A stable state can be followed numerically by raising a control parameter slowly and letting the state relax; the end of its branch shows up as a jump. Take a uniformly polarized model ferroelectric with a quartic Landau energy, prepared at $P=-P_s$ against a field $E$. Its opposed minimum ends at the coercive field $E_c$. The method's one setting is the ramp rate $r$, the increase of $E/E_c$ per relaxation time $1/(\Gamma|a|)$, where $\Gamma$ is the kinetic coefficient and $a<0$ the quadratic Landau coefficient.

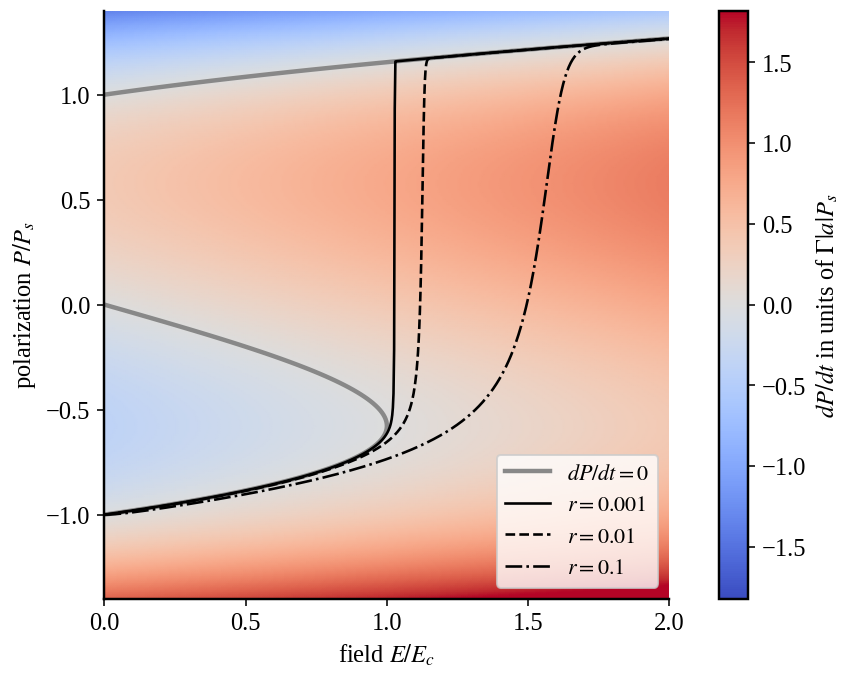

The colour gives the velocity of $P$ and is the same for every ramp. The slope of a black curve is this velocity divided by $r$. A slow ramp therefore hugs the lower grey branch up to its nose. Just to the right of the nose the colour is pale: nothing blocks $P$ any more, but little drives it, and the field runs on while $P$ creeps through.

The delay follows a law. Let $x$ be the distance of $P/P_s$ from the nose, $\epsilon=E/E_c-1$, and $\tau$ the time in relaxation times, with $\tau=0$ at $\epsilon=0$. Close to the nose,

$$\frac{dx}{d\tau}\simeq\frac{2}{3\sqrt3}\,\epsilon+\sqrt3\,x^2,\qquad \epsilon=r\tau .$$

The three terms are comparable when $\tau\sim r^{-1/3}$, so the overshoot scales as $\epsilon\sim r^{2/3}$. Ramping ten times more slowly shrinks the error only by $10^{2/3}\approx4.64$.

This weakness can be put to use. The dashed and dash-dotted curves cross $P=0$ near 1.12 and 1.50. Eliminating the $r^{2/3}$ term gives

$$\frac{4.64\times1.12-1.50}{3.64}\approx1.02 .$$

Compare this with the crossing of the solid curve: two hasty ramps, extrapolated, locate the nose at least as well as the careful one. Up to their crossings they take about $112+15=127$ relaxation times; the solid curve needs about 1000.

What is located is the stability limit of the uniform state. A real film can reverse earlier, through domains.